# Solid fraction from two reflectometers

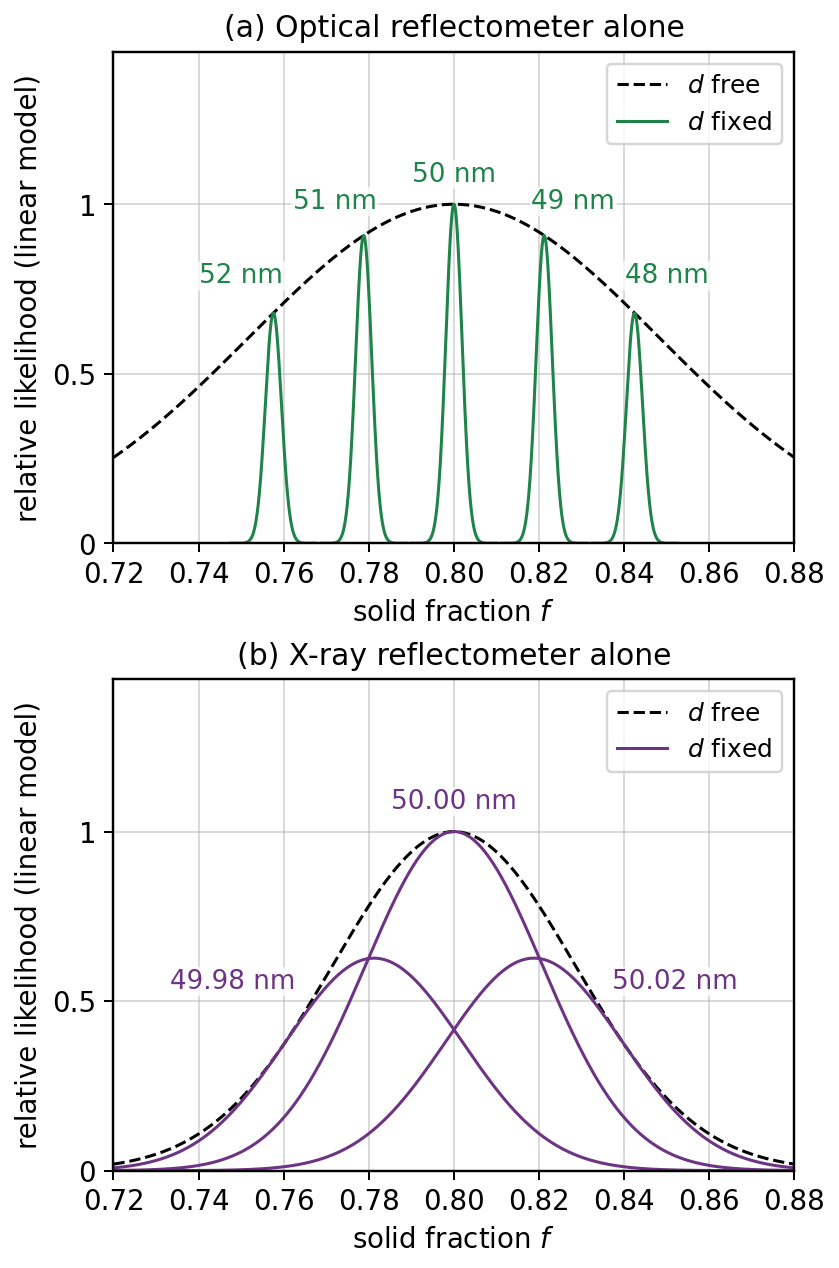

A porous film on a substrate has unknown thickness $d$ and solid fraction $f$. The curves are calculated likelihoods for a model film, linearised about $d=50$ nm, $f=0.80$. All the curves in a panel share one scale. A solid curve holds $d$ at the labelled value; the dashed curve takes the best $d$ at each $f$.

## Exercise

Both instruments examine the same film. Their noise is independent and Gaussian, and the models behind both signals are taken as exact.

1. From panel (b), find the standard deviation $\sigma_d$ of the X-ray thickness when $f$ is unknown.
2. Estimate the standard deviation of $f$ in a joint analysis.
3. Compare it with the inverse-variance weighted mean of the two separate results for $f$.

## Solution

**1. Thickness from peak heights.** The maximum of each purple curve is the best likelihood attainable at that thickness, with $f$ free to adjust. For a Gaussian likelihood this height is

$$h=\exp\left[-\frac{(d-50\ \text{nm})^2}{2\sigma_d^2}\right].$$

The outer peaks, displaced by 0.02 nm, reach $h\approx0.63$. Hence

$$\sigma_d=\frac{0.02\ \text{nm}}{\sqrt{2\ln(1/0.63)}}\approx0.021\ \text{nm}.$$

**2. Joint uncertainty.** Give this thickness to the optical instrument. Two contributions to the error of $f$ remain.

*Optical noise at known $d$.* The central green peak has a full width at half height of about 0.0045. Dividing by 2.355 gives a standard deviation of 0.0019.

*Remaining doubt about $d$.* From the 52 nm peak to the 48 nm peak, $f$ moves from about 0.758 to 0.842, or 0.021 per nanometre. An uncertainty of 0.021 nm therefore contributes $0.021\times0.021\approx0.00044$.

Adding in quadrature,

$$\sigma_f\approx\sqrt{0.0019^2+0.00044^2}\approx0.0019_5\approx0.002.$$

This uses only the X-ray value of $d$. Including the X-ray information on $f$ can improve the result only slightly: even with $d$ known exactly, the narrow green peak would set the limit, and the broad purple one would barely sharpen it.

**3. Averaging the separate results.** The dashed curves have full widths at half height of about 0.113 and 0.066, so their standard deviations are 0.048 and 0.028. The weighted mean has

$$\sigma_f=\left(\frac{1}{0.048^2}+\frac{1}{0.028^2}\right)^{-1/2}\approx0.024.$$

The joint analysis is about twelve times more precise. Averaging lets each instrument keep its own thickness; the joint analysis demands one thickness for both, which selects a single narrow peak from beneath the optical dashed curve.

In practice the raw data should be fitted together: over the nanometres spanned in panel (a), the real optical relation between $d$ and $f$ departs from the linear model by enough to matter at this precision.